\section*{Response of a narrow Feshbach resonance}

\textbf{Question.} Two atoms with the mass of $^6$Li, in different internal states, form a weakly bound dimer at a magnetic field just below a narrow $s$-wave Feshbach resonance. Find the sign and size of the response of the resonance strength $s_{\rm res}$, the binding energy $E_b$ and the closed-channel fraction $Z$ when
\begin{enumerate}
\item the distance from the resonance field is doubled;
\item the width of the resonance is doubled at fixed distance;
\item the width is doubled at fixed scattering length;
\item the magnetic-moment difference of the channels is doubled;
\item the atomic mass is doubled at fixed coupling;
\item the van der Waals coefficient is doubled;
\item the field is moved to the other side of the resonance;
\item background scattering is switched on.
\end{enumerate}
Reason first, then calculate.

\subsection*{Model and resonance formulas}

The reduced mass is $\mu$. Energies are measured from the open-channel threshold: $E=\hbar^2k^2/2\mu$ above it, $E=-\hbar^2\kappa^2/2\mu$ below it. The premises are:
\begin{itemize}
\item The open channel is free motion; background scattering is left out until change 8.
\item The closed channel supplies one normalized, stable state $|c\rangle$. Its energy $\epsilon_c$ is linear in the field $B$, with slope $\delta\mu>0$, the magnetic-moment difference.
\item A real, field-independent matrix element $g$ couples $|c\rangle$ to each plane wave $e^{i\mathbf q\cdot\mathbf r}$ with $q<\Lambda$.
\item The coupling has zero range, $\Lambda\to\infty$: $1/k$ and $1/\kappa$ are taken to be large compared with the range of the forces.
\end{itemize}

Eliminating the open channel gives $|c\rangle$ the self-energy
\begin{equation}
\Sigma=-\int_{q<\Lambda}\frac{d^3q}{(2\pi)^3}\,\frac{2\mu g^2/\hbar^2}{q^2+\kappa^2}
=-\frac{\mu g^2}{\pi^2\hbar^2}\left(\Lambda-\kappa\arctan\frac{\Lambda}{\kappa}\right).
\end{equation}
Absorb the term proportional to $\Lambda$ in the resonance field $B_0$ by writing $\epsilon_c-\mu g^2\Lambda/\pi^2\hbar^2=-\delta\mu\,b$, with $b=B_0-B$. For $\Lambda\to\infty$ at fixed $B_0$,
\begin{equation}
\epsilon_c+\Sigma=-\delta\mu\,b+\frac{\hbar^2\kappa}{2\mu R^*},\qquad R^*=\frac{\pi\hbar^4}{\mu^2g^2}.
\label{eq:Rg}
\end{equation}
Since $B_0$ depends on $g$ and $\mu$, the distance $b$ is measured from the resonance field of the changed system in every comparison below.

\textbf{Scattering.} Above threshold put $\kappa=-ik$. The $T$ matrix is $T=g^2/(E-\epsilon_c-\Sigma)$, and the amplitude is $f=-\mu T/2\pi\hbar^2=1/(k\cot\delta_0-ik)$, where $\delta_0$ is the $s$-wave phase shift. Hence
\begin{equation}
k\cot\delta_0=-\frac1a-R^*k^2,\qquad \frac1a=\frac{2\mu R^*\delta\mu\,b}{\hbar^2}.
\label{eq:kcot}
\end{equation}
The width $\Delta$ and the background length $a_{\rm bg}$ are defined by writing the full scattering length as $a_{\rm bg}[1-\Delta/(B-B_0)]$; both are taken positive. The length $a$ in \eqref{eq:kcot} is the pole term of this expression, which dominates for $|b|\ll\Delta$. Matching the two gives
\begin{equation}
a=\frac{a_{\rm bg}\Delta}{b},\qquad R^*=\frac{\hbar^2}{2\mu\,a_{\rm bg}\,\delta\mu\,\Delta},\qquad
g^2=\frac{2\pi\hbar^2}{\mu}\,a_{\rm bg}\,\delta\mu\,\Delta .
\label{eq:R}
\end{equation}

\textbf{Strength.} For a potential with the tail $-C_6/r^6$, take the mean scattering length $\bar a$ as the range of the forces and define
\begin{equation}
s_{\rm res}=\frac{\bar a}{R^*},\qquad \bar a=\frac{2\pi}{\Gamma(1/4)^2}\left(\frac{2\mu C_6}{\hbar^2}\right)^{1/4}.
\label{eq:s}
\end{equation}
A resonance is called narrow if $s_{\rm res}\ll1$.

\textbf{Dimer.} A bound state is a pole of $f$ at $k=i\kappa$ with $\kappa>0$. By \eqref{eq:kcot},
\begin{equation}
\kappa+R^*\kappa^2=\frac1a .
\label{eq:dimer}
\end{equation}
For $a>0$ there is one positive root:
\begin{equation}
\kappa=\frac{\sqrt{1+x}-1}{2R^*},\qquad x=\frac{4R^*}{a},\qquad E_b=\frac{\hbar^2\kappa^2}{2\mu}.
\label{eq:Eb}
\end{equation}

\textbf{Closed-channel fraction.} Let $Z$ be the probability of $|c\rangle$ in the dimer. The field enters the Hamiltonian through $\partial H/\partial B=\delta\mu\,|c\rangle\langle c|$, and the eigenvalue is $-E_b$. The Hellmann--Feynman theorem gives $dE_b/db=Z\,\delta\mu$. Differentiating \eqref{eq:dimer} gives $(1+2R^*\kappa)\,d\kappa/db=2\mu R^*\delta\mu/\hbar^2$, so
\begin{equation}
Z=\frac{1}{\delta\mu}\left|\frac{dE_b}{dB}\right|=\frac{2R^*\kappa}{1+2R^*\kappa}=1-\frac{1}{\sqrt{1+4R^*/a}} .
\label{eq:Z}
\end{equation}
The norm of the state gives the same result. The open-channel amplitude is $-g\sqrt Z/(E_b+\hbar^2q^2/2\mu)$, and therefore
\begin{equation}
\frac{1-Z}{Z}=\int\frac{d^3q}{(2\pi)^3}\,\frac{g^2}{(E_b+\hbar^2q^2/2\mu)^2}=\frac{1}{2R^*\kappa}.
\label{eq:norm}
\end{equation}

\subsection*{Reference state}

Each atom has the mass $m=6.015$ amu, and $\mu=m/2$. The resonance is a model with the assumed parameters $B_0=543$ G, $\Delta=0.1$ G, $a_{\rm bg}=60\,a_0$, $\delta\mu=2\,\mu_B$ and $C_6=1400\,E_ha_0^6$, where $a_0$ is the Bohr radius, $\mu_B$ the Bohr magneton and $E_h$ the hartree. All numbers below belong to this model. Equations \eqref{eq:R} and \eqref{eq:s} give
\begin{equation}
R^*=3.57 \times 10^{4}\,a_0,\qquad \bar a=29.9\,a_0,\qquad s_{\rm res}=8.37 \times 10^{-4},
\end{equation}
so the resonance is narrow. Set the field at $b=1$ mG. Then
\begin{equation}
a=6000\,a_0,\qquad x=23.8,\qquad E_b/h=1.86\ \mathrm{kHz},\qquad Z=0.799.
\end{equation}
The premises require small values of $\kappa\bar a$ and $b/\Delta$; here these are $0.0017$ and $0.01$.

By \eqref{eq:Z}, $Z=1/2$ at $x=3$. The open channel holds more than half of the probability for $0<b<b_{1/2}$, where
\begin{equation}
\frac{b_{1/2}}{\Delta}=\frac{3a_{\rm bg}}{4R^*}=\frac34\,\frac{a_{\rm bg}}{\bar a}\,s_{\rm res}.
\end{equation}
At given $a_{\rm bg}/\bar a$, the strength thus fixes the part of the width in which the dimer is mainly an open-channel state. Here $b_{1/2}=0.126$ mG, and the reference state lies outside this interval.

\subsection*{One rule for changes 1 to 6}

Introduce the depth $D$ of the shifted closed level and a coupling energy $E^*$:
\begin{equation}
D=\delta\mu\,|b|,\qquad
E^*=\frac{\hbar^2}{2\mu R^{*2}}=\frac{2\mu(a_{\rm bg}\,\delta\mu\,\Delta)^2}{\hbar^2}=\frac{\mu^3g^4}{2\pi^2\hbar^6}.
\label{eq:scales}
\end{equation}
In the reference state $D/h=2.80$ kHz and $E^*/h=0.470$ kHz. For $b>0$, multiply \eqref{eq:dimer} by $\hbar^2/2\mu R^*$:
\begin{equation}
D=E_b+\sqrt{E^*E_b},\qquad x=\frac{4D}{E^*}.
\label{eq:balance}
\end{equation}
The depth is shared between the binding energy and the level shift $\sqrt{E^*E_b}$. The sum increases with both $E_b$ and $E^*$. Hence $E_b$ rises with $D$ and falls with $E^*$, while $Z$ rises with the ratio $D/E^*$.

For the sizes, note from \eqref{eq:norm} that $\sqrt{E^*E_b}=2E_b(1-Z)/Z$, so that $E_b=DZ/(2-Z)$. Together with $\partial E_b/\partial D=Z$ this gives the first of the relations
\begin{equation}
\frac{\partial\ln E_b}{\partial\ln D}=2-Z,\qquad \frac{\partial\ln E_b}{\partial\ln E^*}=-(1-Z).
\end{equation}
The second follows from Euler's theorem: $E_b$ is homogeneous of degree one in $D$ and $E^*$, so the two derivatives add up to 1. From \eqref{eq:Z},
\begin{equation}
\eta\equiv\frac{dZ}{d\ln x}=\frac{x}{2(1+x)^{3/2}}=\tfrac12Z(1-Z)(2-Z).
\end{equation}
This is positive, with the maximum $1/(3\sqrt3)$ at $x=2$. In the reference state $\eta=0.0963$.

Let a parameter be multiplied by $\lambda$, with the effect $D\to\lambda^uD$ and $E^*\to\lambda^vE^*$. Then
\begin{equation}
n\equiv\frac{d\ln E_b}{d\ln\lambda}=u(2-Z)-v(1-Z),\qquad \frac{dZ}{d\ln\lambda}=(u-v)\,\eta .
\label{eq:rule}
\end{equation}
Primes mark values after a doubling, $\lambda=2$. Because $0<Z<1$ along the whole path, $E_b'/E_b$ lies between $2^u$ and $2^{2u-v}$. Freezing $n$ and $\eta$ at their reference values gives the estimates
\begin{equation}
E_b'/E_b\approx2^n,\qquad Z'\approx Z_{\rm est}=Z+(u-v)\,\eta\ln2 .
\label{eq:est}
\end{equation}
The error of the first estimate has a known sign. By \eqref{eq:rule}, $dn/d\ln\lambda=-(u-v)^2\eta\le0$, so $\ln E_b$ is concave in $\ln\lambda$ and does not rise above its tangent. Taylor's theorem with the maximum of $\eta$ then gives
\begin{equation}
1\le\frac{2^n}{E_b'/E_b}\le\exp\frac{(u-v)^2(\ln2)^2}{6\sqrt3}.
\label{eq:bound}
\end{equation}

\subsection*{Changes 1 to 6 by reasoning}

\textbf{1. Distance $b$ doubled.} The length $R^*$ does not contain $b$, so $s_{\rm res}$ stays, while $a$ halves. The depth doubles at fixed $E^*$: $(u,v)=(1,0)$ and $n=2-Z$. The binding energy grows by a factor between 2 and 4. The factor 2 is the limit $Z\to1$, where the dimer follows the closed level; the factor 4 is the limit $Z\to0$, where $E_b\to\hbar^2/2\mu a^2$. Since $x$ doubles, $Z$ rises.

\textbf{2. Width doubled at fixed $b$.} Keep $\mu$, $a_{\rm bg}$, $\delta\mu$ and $C_6$. By \eqref{eq:R}, $g^2$ and $a$ double and $R^*$ halves, so $s_{\rm res}$ doubles. The depth stays and $E^*$ is multiplied by 4: $(u,v)=(0,2)$ and $n=-2(1-Z)$. The level shift takes a larger share of the same depth. The stronger coupling therefore binds the dimer less, with $E_b'/E_b$ between $1/4$ and 1. Since $x$ is divided by 4, $Z$ falls.

\textbf{3. Width doubled at fixed $a$.} Proceed as in change 2, but double $b$ as well to keep $a$. Now $(u,v)=(1,2)$ and $n=Z$. In \eqref{eq:dimer} the right side is unchanged and $R^*$ is halved, so $\kappa$ must grow. The binding energy rises by a factor between 1 and 2. Its response to the width thus has opposite signs at fixed $b$ and at fixed $a$. Since $x$ halves, $Z$ falls, but by less than in change 2.

\textbf{4. Moment difference doubled at fixed $b$.} Keep $\mu$, $a_{\rm bg}$ and $C_6$. By \eqref{eq:R}, $g$ and $\Delta$ cannot both stay fixed, which leaves two cases.

(a) At fixed $g$ the width halves and $R^*$ stays. The depth doubles, so $(u,v)=(1,0)$, and $s_{\rm res}$, $E_b$ and $Z$ respond as in change 1. The slope $dE_b/db=Z\,\delta\mu$ more than doubles, because $Z$ rises.

(b) At fixed $\Delta$ the length $a$ stays and $R^*$ halves. Then $(u,v)=(1,2)$, and $s_{\rm res}$, $E_b$ and $Z$ respond as in change 3. The slope less than doubles, because $Z$ falls. It still rises, since its logarithmic derivative is $1-\eta/Z=1-(1-Z)(2-Z)/2>0$.

\textbf{5. Mass doubled at fixed $g$.} Keep $b$, $\delta\mu$ and $C_6$. By \eqref{eq:Rg}, $R^*$ is divided by 4, and by \eqref{eq:kcot}, $a$ doubles. With $\bar a\propto\mu^{1/4}$, the strength is multiplied by $2^{9/4}$. By \eqref{eq:scales}, $E^*\propto\mu^3$, so $(u,v)=(0,3)$ and $n=-3(1-Z)$. The heavier pair is bound less, with $E_b'/E_b$ between $1/8$ and 1. Both $E_b$ and $Z$ fall further than in change 2, since $E^*$ grows more at the same depth.

\textbf{6. $C_6$ doubled.} Keep $\mu$, $a_{\rm bg}$, $\Delta$, $\delta\mu$ and $b$. The length $\bar a$, and with it $s_{\rm res}$, is multiplied by $2^{1/4}$. Neither $D$ nor $E^*$ contains $C_6$, so $(u,v)=(0,0)$, and $E_b$ and $Z$ stay. In the zero-range model a change of $s_{\rm res}$ affects the dimer through $R^*$ and not through $\bar a$.

The predictions are collected below.
\begin{center}
\begin{tabular}{lcccccc}
change & $R^{*\prime}/R^*$ & $a'/a$ & $s_{\rm res}'/s_{\rm res}$ & $(u,v)$ & $E_b'/E_b$ & $Z$\\ \hline
1, 4a & 1 & $1/2$ & 1 & $(1,0)$ & 2 to 4 & rises\\
2 & $1/2$ & 2 & 2 & $(0,2)$ & $1/4$ to 1 & falls\\
3, 4b & $1/2$ & 1 & 2 & $(1,2)$ & 1 to 2 & falls\\
5 & $1/4$ & 2 & $2^{9/4}$ & $(0,3)$ & $1/8$ to 1 & falls\\
6 & 1 & 1 & $2^{1/4}$ & $(0,0)$ & 1 & stays
\end{tabular}
\end{center}

\subsection*{Changes 1 to 6 by calculation}

Insert the changed parameters in \eqref{eq:s}, \eqref{eq:Eb} and \eqref{eq:Z}. The columns $2^n$ and $Z_{\rm est}$ are the estimates \eqref{eq:est}. The last row also shows the reference values of $x$ and $Z$.
\begin{center}
\begin{tabular}{lccccccc}
change & $s_{\rm res}'$ & $x'$ & $n$ & $2^n$ & $E_b'/E_b$ & $Z_{\rm est}$ & $Z'$\\ \hline
1, 4a & $8.37 \times 10^{-4}$ & $47.6$ & $1.20$ & $2.30$ & $2.25$ & $0.866$ & $0.857$\\
2 & $0.00167$ & $5.95$ & $-0.401$ & $0.757$ & $0.676$ & $0.666$ & $0.621$\\
3, 4b & $0.00167$ & $11.9$ & $0.799$ & $1.74$ & $1.70$ & $0.733$ & $0.722$\\
5 & $0.00398$ & $2.98$ & $-0.602$ & $0.659$ & $0.499$ & $0.599$ & $0.499$\\
6 & $9.96 \times 10^{-4}$ & $23.8$ & 0 & 1 & 1 & $0.799$ & $0.799$
\end{tabular}
\end{center}
Every sign and every interval agrees with the prediction. The estimate $2^n$ is too high by the factors $1.02$ and $1.03$ in changes 1 and 3, where \eqref{eq:bound} allows $1.05$. In changes 2 and 5 the factors are $1.12$ and $1.32$, against the bounds $1.20$ and $1.52$.

In change 4 the slope $h^{-1}dE_b/db$ starts from $2.24$ kHz/mG. It becomes $4.80$ kHz/mG at fixed $g$ and $4.04$ kHz/mG at fixed $\Delta$, above and below twice the starting value as predicted.

\textbf{Larger changes of the width.} At fixed $b$, $x\propto\Delta^{-2}$. The two channels reach equal weight when the width has been multiplied by $\sqrt{x/3}=2.82$.

At fixed $a$, $x\propto\Delta^{-1}$, and the gain in binding energy saturates. Equations \eqref{eq:dimer} and \eqref{eq:Z} give $\kappa a=2(1-Z)/(2-Z)<1$, so
\begin{equation}
E_b=\frac{\hbar^2}{2\mu a^2}\left[\frac{2(1-Z)}{2-Z}\right]^2<\frac{\hbar^2}{2\mu a^2}.
\end{equation}
No increase of the width at fixed $a$ can multiply the reference binding energy by more than $8.95$. Multiplying the width by $1000$ gives $s_{\rm res}=0.837$, $Z=0.0117$ and a gain of $8.84$.

Extending changes 2 and 3 from a doubling to any width factor $\lambda$ gives the curves in the figure, which shows $E_b'/E_b$ from \eqref{eq:Eb} at fixed $b=1$ mG and at fixed $a=6000\,a_0$, with $\mu$, $a_{\rm bg}$ and $\delta\mu$ unchanged. With growing width the binding energy falls throughout at fixed $b$, while at fixed $a$ it rises and saturates at 8.95 times the reference value. The power laws $\lambda^n$, with $n$ frozen at the reference state, are the tangents at $\lambda=1$ and overestimate the binding energy on both sides.

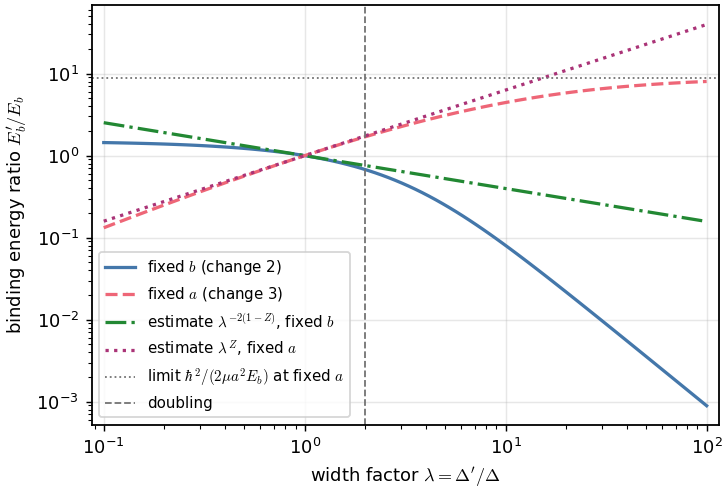

\subsection*{Change 7: the other side of the resonance}

\textbf{Reasoning.} Replace $b$ by $-b$. The quantities $R^*$, $s_{\rm res}$, $D$ and $E^*$ stay, and $a$ changes sign. The left side of \eqref{eq:dimer} is positive for $\kappa>0$, so there is no dimer. The closed level now lies at the energy $D$ above threshold, and the phase shift should pass through $\pi/2$ there. A stronger coupling should broaden this feature without moving it.

\textbf{Calculation.} Equation \eqref{eq:kcot} becomes $k\cot\delta_0=2\mu R^*(D-E)/\hbar^2$, whence
\begin{equation}
\sin^2\delta_0=\frac{E^*E}{(E-D)^2+E^*E}.
\end{equation}
The maximum, 1, is at $E=D$ for any $E^*$. The half-maximum points solve $(E-D)^2=E^*E$ and are separated by
\begin{equation}
W=\sqrt{E^*(4D+E^*)}.
\end{equation}
The derivative $\partial\ln W/\partial\ln E^*=(2D+E^*)/(4D+E^*)$ lies between $1/2$ and 1. Doubling $\Delta$ at fixed $b$ multiplies $E^*$ by 4, and hence $W$ by a factor between 2 and 4. In the model the peak stays at $E/h=2.80$ kHz, while $W/h$ grows from $2.34$ kHz to $4.96$ kHz, a factor of $2.12$.

\subsection*{Change 8: background scattering}

Return to $b>0$. Equation \eqref{eq:kcot} can be written as $-\tan\delta_0/k=a_{\rm bg}\,\delta\mu\,\Delta/(E+D)$. Extend the model by the premise that an energy-independent background length adds to this term:
\begin{equation}
-\frac{\tan\delta_0}{k}=a_{\rm bg}+\frac{a_{\rm bg}\,\delta\mu\,\Delta}{E+D}.
\end{equation}
At $E=0$ this is the full scattering length $a_{\rm bg}+a$. The values of $R^*$ and $s_{\rm res}$ are unchanged. At a pole of $f$ the right side equals $1/\kappa$, and \eqref{eq:balance} is replaced by
\begin{equation}
D=E_b+\frac{\sqrt{E^*E_b}}{1-\kappa a_{\rm bg}}.
\label{eq:bg}
\end{equation}
On $0<\kappa<1/a_{\rm bg}$ the right side rises monotonically from zero to infinity, so this interval contains one root. Let the field act through $\epsilon_c$ as before. Then $Z=dE_b/dD$, and
\begin{equation}
\frac{Z}{1-Z}=2R^*\kappa\,(1-\kappa a_{\rm bg})^2 .
\label{eq:Zbg}
\end{equation}

\textbf{Reasoning.} A positive $a_{\rm bg}$ enlarges the level shift at given $E_b$, so $E_b$ falls. In \eqref{eq:Zbg}, $\kappa$ is then smaller and the new factor is below 1, so $Z$ falls too. To first order in $\kappa a_{\rm bg}$, \eqref{eq:bg} amounts to multiplying $E^*$ by $1+2\kappa a_{\rm bg}$. By \eqref{eq:rule}, $\ln\kappa$ then changes by $-(1-Z)\kappa a_{\rm bg}$, and by \eqref{eq:Zbg}, $\ln[Z/(1-Z)]$ changes by $-(3-Z)\kappa a_{\rm bg}$. With primes now marking the extended model,
\begin{equation}
\frac{E_b'-E_b}{E_b}\approx-2(1-Z)\,\kappa a_{\rm bg},\qquad Z'-Z\approx-Z(1-Z)(3-Z)\,\kappa a_{\rm bg}.
\end{equation}

\textbf{Calculation.} In the reference state $\kappa a_{\rm bg}=0.00334$. The first-order formulas predict changes of $-0.134$\,\% in $E_b$ and $-0.00118$ in $Z$. Solving \eqref{eq:bg} numerically and using \eqref{eq:Zbg} gives $-0.134$\,\% and $-0.00118$. Both have the predicted sign, and each is less than a tenth, in magnitude, of the corresponding response in any of changes 1 to 5.